\section{Gas-ratio window for selective chromium oxide passivation}

A steel surface in a process-gas line is passivated selectively when wet hydrogen turns its chromium into Cr$_2$O$_3$ and leaves its iron metallic. Whether a gas does this depends on the ratio of the partial pressures of steam and hydrogen,
\begin{equation}
r=\frac{p_{\mathrm{H_2O}}}{p_{\mathrm{H_2}}}.
\end{equation}
The two reactions, each written for one mole of H$_2$O, are
\begin{align}
\tfrac23\,\mathrm{Cr}+\mathrm{H_2O}&\rightarrow\tfrac13\,\mathrm{Cr_2O_3}+\mathrm{H_2},\\
\tfrac34\,\mathrm{Fe}+\mathrm{H_2O}&\rightarrow\tfrac14\,\mathrm{Fe_3O_4}+\mathrm{H_2}.
\end{align}
Their standard Gibbs energies of reaction per mole of H$_2$O are $G_{\mathrm{Cr}}$ and $G_{\mathrm{Fe}}$. The standard states are the pure solids and the ideal gases at the pressure $p^\circ$, all at the process temperature $T$. The metal activities $a_{\mathrm{Cr}}$ and $a_{\mathrm{Fe}}$ refer to the pure metals and are taken at the alloy surface.

The result to be derived is
\begin{equation}
a_{\mathrm{Cr}}^{-2/3}\,e^{G_{\mathrm{Cr}}/RT}\;<\;r\;<\;a_{\mathrm{Fe}}^{-3/4}\,e^{G_{\mathrm{Fe}}/RT}.
\label{eq:window}
\end{equation}
It holds for separate, pure oxides at a temperature below the stability range of wustite. The mixed oxide FeCr$_2$O$_4$ is left out at first. It is admitted after the derivations, where it adds a second upper limit.

Both reactions have the form
\begin{equation}
\nu\,\mathrm{M}+\mathrm{H_2O}\rightarrow\tfrac1y\,\mathrm{M}_x\mathrm{O}_y+\mathrm{H_2},\qquad \nu=\frac{x}{y},
\label{eq:general}
\end{equation}
with standard Gibbs energy $G_{\mathrm M}$ and metal activity $a$. Each derivation treats this form once and then inserts $\nu=2/3$ for chromium and $\nu=3/4$ for iron.

\subsection{First derivation: the Gibbs energy of a gas batch}

Let a closed batch of gas at constant temperature and total pressure $P$ touch a large piece of alloy. The batch starts with $n_w$ moles of steam, $n_h$ moles of hydrogen and $n_i$ moles of argon. After $\xi$ moles of steam have reacted, $n_w-\xi$ moles of steam and $n_h+\xi$ moles of hydrogen are present. One molecule of hydrogen replaces one of steam, so the total $n=n_w+n_h+n_i$ is constant.

For an ideal gas mixture the chemical potential of species $j$ is $\mu_j^\circ+RT\ln(p_j/p^\circ)$, with $p_j=n_jP/n$. The metal has the potential $\mu_{\mathrm M}^\circ+RT\ln a$, and $a$ stays constant because the alloy is large. The oxide is pure, and the effect of pressure on the solids is neglected. Apart from a constant, the Gibbs energy of the batch with its solids is
\begin{align}
\mathcal G(\xi)={}&\xi\,G_{\mathrm M}-\nu\xi RT\ln a
+(n_w-\xi)RT\ln\frac{(n_w-\xi)P}{n\,p^\circ}\nonumber\\
&+(n_h+\xi)RT\ln\frac{(n_h+\xi)P}{n\,p^\circ}.
\end{align}
The standard potentials of all species have been collected in $\xi G_{\mathrm M}$.

Differentiating the steam term gives $-RT\ln[(n_w-\xi)P/(np^\circ)]-RT$. The hydrogen term gives $+RT\ln[(n_h+\xi)P/(np^\circ)]+RT$. The two terms $RT$ cancel, and so do $P$, $n$ and $p^\circ$:
\begin{equation}
\frac{d\mathcal G}{d\xi}=G_{\mathrm M}-\nu RT\ln a-RT\ln r,\qquad r=\frac{n_w-\xi}{n_h+\xi}.
\label{eq:slope}
\end{equation}
Argon and the total pressure therefore drop out of the condition when $r$ is given.

At constant $T$ and $P$ a spontaneous change lowers $\mathcal G$. The metal oxidises if the slope is negative, which means
\begin{equation}
r>r_{\mathrm M}\equiv a^{-\nu}e^{G_{\mathrm M}/RT}.
\label{eq:threshold}
\end{equation}
For $r<r_{\mathrm M}$ the slope is positive, and oxide that is present is reduced. The second derivative,
\begin{equation}
\frac{d^2\mathcal G}{d\xi^2}=RT\left(\frac1{n_w-\xi}+\frac1{n_h+\xi}\right)>0,
\end{equation}
shows that the stationary point at $r=r_{\mathrm M}$ is a minimum. If no oxide is present and $r<r_{\mathrm M}$, then $\mathcal G$ rises for every positive $\xi$, and the metal stays metallic.

Chromium has to oxidise, so $r$ must exceed $r_{\mathrm{Cr}}$, which is Eq.~\eqref{eq:threshold} with $\nu=2/3$. Iron must not oxidise, so $r$ must lie below $r_{\mathrm{Fe}}$, which is the same equation with $\nu=3/4$. Together these two conditions are Eq.~\eqref{eq:window}.

The batch also shows what happens as the reaction proceeds. Oxidation of chromium consumes steam and makes hydrogen, so $r$ falls towards $r_{\mathrm{Cr}}$. With fixed activities, a batch that starts inside the window moves away from the iron limit.

\subsection{Second derivation: a reversible work cycle}

This route uses the ideal gas law and Kelvin's form of the second law: a cycle that exchanges heat with a single bath cannot deliver net work. Steam and hydrogen are held in large reservoirs at their partial pressures $p_{\mathrm{H_2O}}$ and $p_{\mathrm{H_2}}$. In a gas mixture, semipermeable membranes give access to the same pressures. Weighted pistons keep each reservoir pressure constant.

\paragraph{Work of moving a gas.} A cylinder takes one mole of ideal gas from a reservoir at $p_1$, expands or compresses it isothermally, and pushes it into a reservoir at $p_2$. With $V_1=RT/p_1$ and $V_2=RT/p_2$, the work delivered by the cylinder is
\begin{equation}
w(p_1\to p_2)=p_1V_1+\int_{V_1}^{V_2}\frac{RT}{V}\,dV-p_2V_2=RT\ln\frac{p_1}{p_2}.
\label{eq:transfer}
\end{equation}
The first and last terms are $+RT$ and $-RT$, so they cancel.

\paragraph{The reversible path.} The conversion in Eq.~\eqref{eq:general} is carried out in four reversible steps.
\begin{enumerate}
\item Take $\nu$ moles of metal from the alloy as vapour and condense them on pure metal. Let the metal vapour be monatomic and ideal, with pressure $p_{\mathrm M}$ over the alloy and $p_{\mathrm M}^{*}$ over the pure metal. The activity is $a=p_{\mathrm M}/p_{\mathrm M}^{*}$, and Eq.~\eqref{eq:transfer} gives the work $\nu RT\ln a$.
\item Bring one mole of steam from $p_{\mathrm{H_2O}}$ to $p^\circ$. The work is $RT\ln(p_{\mathrm{H_2O}}/p^\circ)$.
\item Let pure metal and steam at $p^\circ$ react reversibly to pure oxide and hydrogen at $p^\circ$. The work delivered, apart from that done against the constant pressures, is $-G_{\mathrm M}$.
\item Bring one mole of hydrogen from $p^\circ$ to $p_{\mathrm{H_2}}$. The work is $RT\ln(p^\circ/p_{\mathrm{H_2}})$.
\end{enumerate}
The standard pressure cancels in the sum:
\begin{equation}
W=-G_{\mathrm M}+\nu RT\ln a+RT\ln r.
\label{eq:work}
\end{equation}

\paragraph{The direction of the free reaction.} Suppose that the metal oxidises by itself at the surface, without any work being supplied or delivered. The reversible path, run backwards, then restores the alloy, the gases and the reservoir pistons, and it delivers the work $-W$. The two processes form a cycle with one heat bath. Kelvin's statement requires $-W\le0$, so free oxidation is possible if $W\ge0$ and forbidden if $W<0$.

The same argument applies to free reduction of the oxide. The forward path restores the initial state and delivers $W$, so free reduction is forbidden if $W>0$. Provided that the reaction is not blocked kinetically, it therefore runs towards the oxide for $W>0$ and towards the metal for $W<0$.

For chromium, $W>0$ in Eq.~\eqref{eq:work} means
\begin{equation}
\ln r>\frac{G_{\mathrm{Cr}}}{RT}-\frac23\ln a_{\mathrm{Cr}}.
\end{equation}
For iron, $W<0$ means
\begin{equation}
\ln r<\frac{G_{\mathrm{Fe}}}{RT}-\frac34\ln a_{\mathrm{Fe}}.
\end{equation}
Exponentiating both inequalities gives Eq.~\eqref{eq:window} again.

\subsection{Existence of the window and choice of the iron oxide}

The lower limit lies below the upper one if
\begin{equation}
G_{\mathrm{Fe}}-G_{\mathrm{Cr}}>RT\left(\tfrac34\ln a_{\mathrm{Fe}}-\tfrac23\ln a_{\mathrm{Cr}}\right).
\end{equation}
Chromium depletion makes $-\ln a_{\mathrm{Cr}}$ larger. It raises the lower limit and narrows the window from below.

Wustite, written here as FeO, would form by $\mathrm{Fe}+\mathrm{H_2O}\rightarrow\mathrm{FeO}+\mathrm{H_2}$ with standard Gibbs energy $G_{\mathrm W}$. Its threshold is $r_{\mathrm W}=a_{\mathrm{Fe}}^{-1}e^{G_{\mathrm W}/RT}$, and
\begin{equation}
\ln\frac{r_{\mathrm W}}{r_{\mathrm{Fe}}}=\frac{G_{\mathrm W}-G_{\mathrm{Fe}}}{RT}-\frac14\ln a_{\mathrm{Fe}}.
\end{equation}
Below its stability range wustite decomposes by $4\,\mathrm{FeO}\rightarrow\mathrm{Fe}+\mathrm{Fe_3O_4}$. The Gibbs energy of this reaction is $4(G_{\mathrm{Fe}}-G_{\mathrm W})$, so it is negative and $G_{\mathrm W}>G_{\mathrm{Fe}}$. For $a_{\mathrm{Fe}}\le1$ the right-hand side is then positive. The magnetite threshold is reached first, and it is the one that belongs in Eq.~\eqref{eq:window}.

\subsection{The limit set by iron chromite}

Where iron touches Cr$_2$O$_3$, a mixed oxide can form by
\begin{equation}
\mathrm{Fe}+\mathrm{Cr_2O_3}+\mathrm{H_2O}\rightarrow\mathrm{FeCr_2O_4}+\mathrm{H_2},
\end{equation}
with standard Gibbs energy $G_{\mathrm S}$ per mole of H$_2$O. Both oxides are taken as pure, so iron is the one solid whose activity enters. Either derivation applies with $\nu=1$ and gives the threshold $r_{\mathrm S}=a_{\mathrm{Fe}}^{-1}e^{G_{\mathrm S}/RT}$. If this oxide is admitted, iron in contact with Cr$_2$O$_3$ stays metallic for
\begin{equation}
r<\min\left(a_{\mathrm{Fe}}^{-3/4}e^{G_{\mathrm{Fe}}/RT},\;a_{\mathrm{Fe}}^{-1}e^{G_{\mathrm S}/RT}\right).
\label{eq:min}
\end{equation}

\subsection{A chromium-depleted weld zone}

Consider a model weld zone at 773~K, a temperature taken to lie below the wustite range. The assumed standard Gibbs energies are −100~kJ/mol for $G_{\mathrm{Cr}}$, −10~kJ/mol for $G_{\mathrm{Fe}}$ and −55~kJ/mol for $G_{\mathrm S}$. The assumed chromium activity is 0.2 in the sound metal and 0.05 in the depleted zone. The iron activity is assumed to be 0.7 in both. All limits below are results of this model.

In the sound metal, chromium oxidises above 0.511 water molecules per million hydrogen molecules. In the depleted zone the limit is 1.29 per million, higher by the factor $(a_{\mathrm{Cr,sound}}/a_{\mathrm{Cr,zone}})^{2/3}$, which is 2.52. A gas between these two limits forms Cr$_2$O$_3$ on the sound metal and leaves the weld zone without it. The depleted zone therefore sets the least moisture for the whole part.

The magnetite limit is $r_{\mathrm{Fe}}=$ 0.276, so the window of Eq.~\eqref{eq:window} spans 5.33 decades for the weld zone. The chromite limit is lower, at 274 per million. With Eq.~\eqref{eq:min} the window shrinks to 2.33 decades.

A feed with 10 water molecules per million hydrogen molecules lies inside the narrower window. As chromium leaves the surface, the iron activity there can change. For $a_{\mathrm{Fe}}\le1$ both upper limits are smallest at $a_{\mathrm{Fe}}=1$, where the chromite limit is 192 per million. The feed lies below this value too, so iron stays metallic at any such activity.

Solving the lower limit for the chromium activity gives the least value at which the feed still oxidises chromium:
\begin{equation}
a_{\mathrm{Cr,min}}=r^{-3/2}\,e^{3G_{\mathrm{Cr}}/2RT}.
\end{equation}
For the feed this is 0.00231, below the activity assumed for the weld zone. If the gas is renewed so that $r$ stays constant, Cr$_2$O$_3$ can form until the chromium activity at the surface has fallen to this value.

The plot below shows the lower limit for Cr$_2$O$_3$ against the chromium activity, together with the chromite limit, at 773 K and $a_{\mathrm{Fe}}=$ 0.7. The window between the two limits narrows as chromium is depleted. The feed lies inside it for both the sound metal and the weld zone, and meets the lower limit at $a_{\mathrm{Cr,min}}=$ 0.00231.

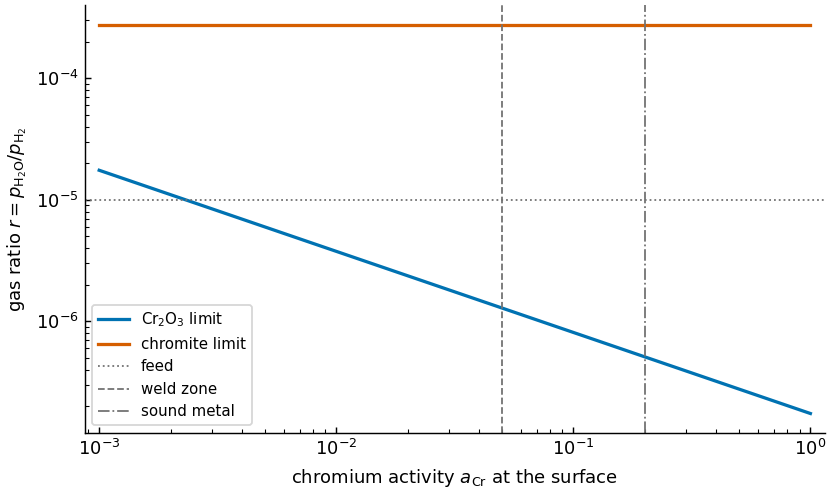

The limits depend exponentially on the Gibbs energies. Raising one of these energies by $\delta G$ multiplies its limit by $e^{\delta G/RT}$. For $\delta G=$ 5~kJ/mol the factor is 2.18.

\subsection{What each route assumes}

\paragraph{Both routes.} The temperature is uniform, and steam and hydrogen behave as ideal gases. The oxides are pure phases, and pressure does not change the Gibbs energies of the solids. The alloy is large enough, or the extent of reaction small enough, for the activities to be constant during the step considered. The reactions are not blocked kinetically. The oxides considered are those named in the text.

\paragraph{The Gibbs energy route.} This route assumes constant total pressure and the minimum principle for the Gibbs energy. It takes the logarithmic form of the chemical potentials as given, and this form also defines the metal activity. The metal needs no measurable vapour pressure.

\paragraph{The work-cycle route.} This route assumes Kelvin's statement and reversible devices: cylinders, membranes and a standard reaction that delivers the work $-G_{\mathrm M}$. It defines the metal activity as a ratio of vapour pressures and needs a monatomic, ideal metal vapour. The logarithms follow from the integral in Eq.~\eqref{eq:transfer}, without a prior formula for the chemical potential. Its transfer work $RT\ln a$ per mole of metal equals the difference in chemical potential used in the first route, so the two definitions of activity agree under these premises.